Thermal demagnetisation of a bcc iron model: response to field, temperature, stiffness and lattice dispersion

QUESTION (20 marks)

A bulk ferromagnet on the body-centred cubic lattice carries the spin moment of iron, 2.13 μB per atom (compiled value, M. Ekholm 2018). Its cube edge is assumed to be a = 2.9 Å, its spin-wave stiffness D = 280 meV Å², and its g factor g = 2. Both D and the moment per atom are held independent of temperature. The reference state is T = 300 K without field.

(a) Derive the thermal loss of magnetisation for a spin-wave gap Δ, and evaluate it in the reference state.

Then predict the sign and the size of the change in this loss, first by reasoning and then by calculation, when

(b) a field of 10 T is applied along the magnetisation at 300 K;
(c) the same field is applied at 4 K instead;
(d) the model is cooled from 300 K to 150 K, without field and in the field of 10 T;
(e) D is lowered by 10 % at 300 K, without field;
(f) the parabolic dispersion is replaced by that of nearest-neighbour exchange on the bcc lattice, with the same D, at 300 K and without field.

PREMISES AND CONVENTIONS

The spin waves (magnons) are independent bosons, and no other thermal excitation is counted. Dipolar coupling and crystal anisotropy are left out. The magnon energy is E(q) = Δ + Dq², with wave vector q, except in part (f). B is the uniform field inside the crystal, parallel to the magnetisation M. One magnon lowers the total spin along the ordered direction by one unit of ħ, and therefore the moment by gμB. The gap is then Δ = gμB·B.

M0 is the fully aligned magnetisation, n the number of atoms per volume, and S the moment per atom divided by gμB, so that M0 = gμB·nS. The loss is y = (M0 − M)/M0, a positive number when M lies below M0. The Boltzmann constant is k.

SOLUTION

(a) The loss and its reference value (4 marks)

The number of magnons per volume is

N = ∫ d³q/(2π)³ · 1/(e^((Δ + Dq²)/kT) − 1).

With q = u·√(kT/D) and x = Δ/kT this becomes

N = (kT/D)^(3/2) · (1/(2π²)) ∫₀^∞ u² du/(e^(u² + x) − 1).

The occupation is a geometric series, the sum over p = 1, 2, 3, … of e^(−p(u² + x)). Each term gives the Gaussian integral

(1/(2π²)) ∫₀^∞ u² e^(−pu²) du = (4πp)^(−3/2).

Summing the terms and dividing by nS, since each magnon removes one unit from the spin density nS, gives

y = (1/(nS)) · (kT/(4πD))^(3/2) · F(x),
F(x) = Li_3/2(e^(−x)) = Σ e^(−px)/p^(3/2).

At zero gap F(0) = ζ(3/2) = 2.612, and the loss follows Bloch's T^(3/2) law.

The bcc cube holds two atoms, so n = 2/a³ = 0.0820 Å⁻³. The moment gives S = 1.065. In the reference state

y = 1.88 %.

(b) Field of 10 T at 300 K (4 marks)

Reasoning. The field raises the energy of every magnon, so every occupation falls. The loss shrinks and M grows.

The size follows from the magnons it affects most. Those with Dq² below about Δ fill a volume in q space proportional to (Δ/D)^(3/2). For Δ much smaller than kT, their occupation is of order kT/Δ once the gap is open. The product scales as kT·√Δ/D^(3/2). The gain in M should therefore start as the square root of the field, and not linearly.

Calculation. At small energies the occupation is 1/u² without the gap and 1/(u² + x) with it. The leading reduction of the integral is

∫₀^∞ u² [1/u² − 1/(u² + x)] du = ∫₀^∞ x du/(u² + x) = (π/2)√x.

The remaining part of the occupation is smooth at zero energy and contributes in order x. Hence, to leading order,

y(0) − y(B) = kT·√Δ/(4πD^(3/2)·nS),

which is the same statement as F(x) = ζ(3/2) − 2√(πx) + terms of order x.

Here Δ = 1.16 meV and x = 0.0448. The leading term predicts a gain in M/M0 of 0.541 %. The full function F gives

y = 1.39 %,

so M/M0 gains 0.494 %, less than the leading term alone predicts. The loss itself is reduced by 26.2 %.

(c) The same field at 4 K (3 marks)

Reasoning. The gap now exceeds kT, so even the magnon of lowest energy has to be excited across several kT. The loss must fall by a large factor. A bound needs no integral: e^(−px) ≤ e^(−x) for every p ≥ 1, so F(x) ≤ e^(−x)·ζ(3/2). The field therefore leaves at most the fraction e^(−x) of the zero-field loss.

The absolute gain in M, however, cannot exceed the loss that was there before the field was applied. That loss is smaller than at 300 K by the factor (4/300)^(3/2).

Calculation. At 4 K, x = 3.36 and the bound is e^(−x) = 0.0348. The zero-field loss is y = 2.90 × 10⁻⁵. In the field it is y = 3.91 × 10⁻⁷, which is a fraction 0.0135 of the zero-field value and respects the bound.

M/M0 gains 2.86 × 10⁻⁵, compared with 0.00494 at 300 K. The same field thus has the larger relative effect on the loss in the cold state and the larger absolute effect on M in the warm state.

(d) Cooling from 300 K to 150 K (3 marks)

Reasoning. Cooling lowers every occupation, so the loss shrinks and M grows. Without field the thermally occupied region of q space has a radius proportional to √T. Its volume, and with it the loss, scales as T^(3/2). Halving T multiplies the loss by 2^(−3/2).

In the field, halving T also doubles x. Since F decreases as x increases, the remaining fraction must be smaller than 2^(−3/2).

Calculation. Without field the remaining fraction is 0.354, and the loss falls from 1.88 % to 0.666 %.

In the field the fraction is

2^(−3/2) · F(2x)/F(x) = 0.308, with x = 0.0448,

and the loss falls from 1.39 % to 0.429 %. The gap has made the temperature dependence steeper than T^(3/2) over this interval.

The loss without field is compared with the loss in a field of 10 T in the figure, as a function of temperature on logarithmic axes, with D = 280 meV Å², a = 2.9 Å, g = 2 and the moment of 2.13 μB per atom held fixed. The zero-field loss follows the straight line of the T^(3/2) law, while the loss in the field lies below it throughout and drops away ever more steeply on cooling. The vertical line marks the temperature at which kT equals the gap, 13.4 K.

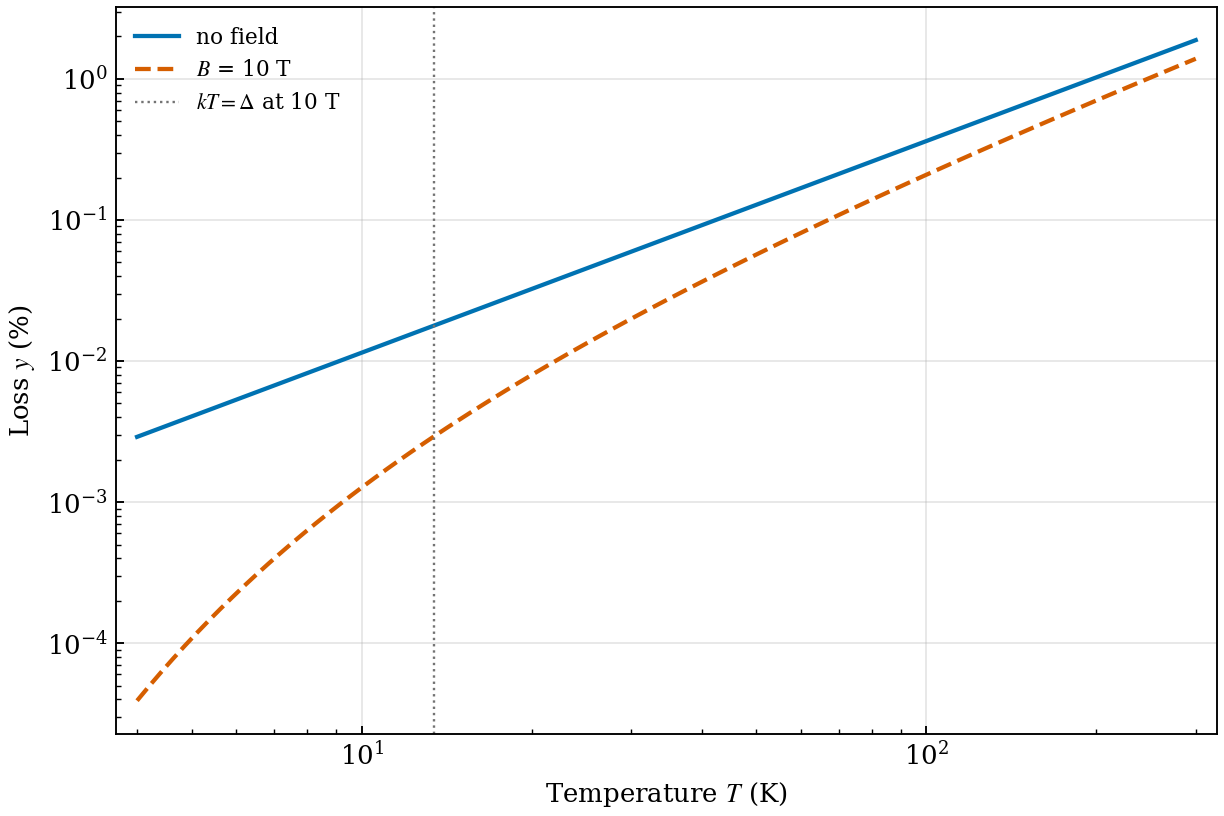

(e) Stiffness lowered by 10 % (3 marks)

Reasoning. A softer ferromagnet has cheaper magnons at every nonzero q. More of them are excited, so the loss grows and M falls. The occupied radius in q space scales as D^(−1/2) and the volume as D^(−3/2). For a small change, the relative growth of the loss is 3/2 times the relative drop of D, which suggests 15.0 %.

Calculation. D enters the result of part (a) through the prefactor alone, so the loss is multiplied by

(1 − 10 %)^(−3/2) = 1.171.

It rises from 1.88 % to 2.21 %, a relative increase of 17.1 %. This is more than the linear estimate, because D^(−3/2) is a convex function of D. The same factor holds at any fixed gap, because x does not contain D.

(f) Nearest-neighbour lattice dispersion (3 marks)

Reasoning. The nearest-neighbour magnon energy is a sum of terms 1 − cos(q·δ) with equal positive weights, where δ runs over the vectors to the neighbours. Each term lies below (q·δ)²/2 unless q·δ = 0, so the energy lies below its own parabola Dq² at every nonzero q. The magnons at larger q become cheaper, so more of them are excited. The loss grows and M falls. Typical values of q² are of order kT/D, so the relative correction should be proportional to a²kT/D, and the added loss to T^(5/2).

Calculation. With nearest neighbours at the eight vectors δ = (±1, ±1, ±1)·a/2, the magnon energy is

E(q) = (D/a²) Σ_δ [1 − cos(q·δ)].

The second-order term is Dq². The fourth-order term is −(D/a²) Σ_δ (q·δ)⁴/24. The average of (q·δ)⁴ over the directions of q is q⁴δ⁴/5, and δ² = 3a²/4. The averaged fourth-order term is therefore

−(3/80)·D·a²·q⁴.

This average suffices in first order, because the unperturbed occupation depends on the magnitude of q alone.

Lowering an energy by ε raises the occupation by (ε/kT)·Σ p·e^(−pu²) in first order. Here ε/kT = (3/80)(a²kT/D)u⁴. The integral needed is

(1/(2π²)) ∫₀^∞ u⁶ e^(−pu²) du = (15/(4p²)) · (4πp)^(−3/2).

The factor p from the occupation and the factor p^(−7/2) from the integral combine to p^(−5/2). The sum over p is then ζ(5/2), and the numerical factor is (3/80)·(15/4) = 9/64. The result is

y = (1/(nS)) · (kT/(4πD))^(3/2) · [ζ(3/2) + (9/64)·(a²kT/D)·ζ(5/2)].

The sixth-order term of E(q), and the fourth-order term taken twice, each bring a factor (a²kT/D)² and so start the T^(7/2) contribution, which is not included here.

At 300 K, a²kT/D = 0.776. The first lattice correction raises the loss by 5.61 %, from 1.88 % to 1.99 %. The relative correction is proportional to T, so at 4 K it is 0.0748 %.

SUMMARY OF ANSWERS

Factor by which the loss y is multiplied:

(b) field 10 T at 300 K: 0.738 (M rises)
(c) field 10 T at 4 K: 0.0135 (M rises)
(d) cooling to 150 K, no field: 0.354 (M rises)
(d) cooling to 150 K, in 10 T: 0.308 (M rises)
(e) D lowered by 10 %: 1.17 (M falls)
(f) lattice dispersion, first correction: 1.06 (M falls)

These factors belong to the model with the assumed D, a and g.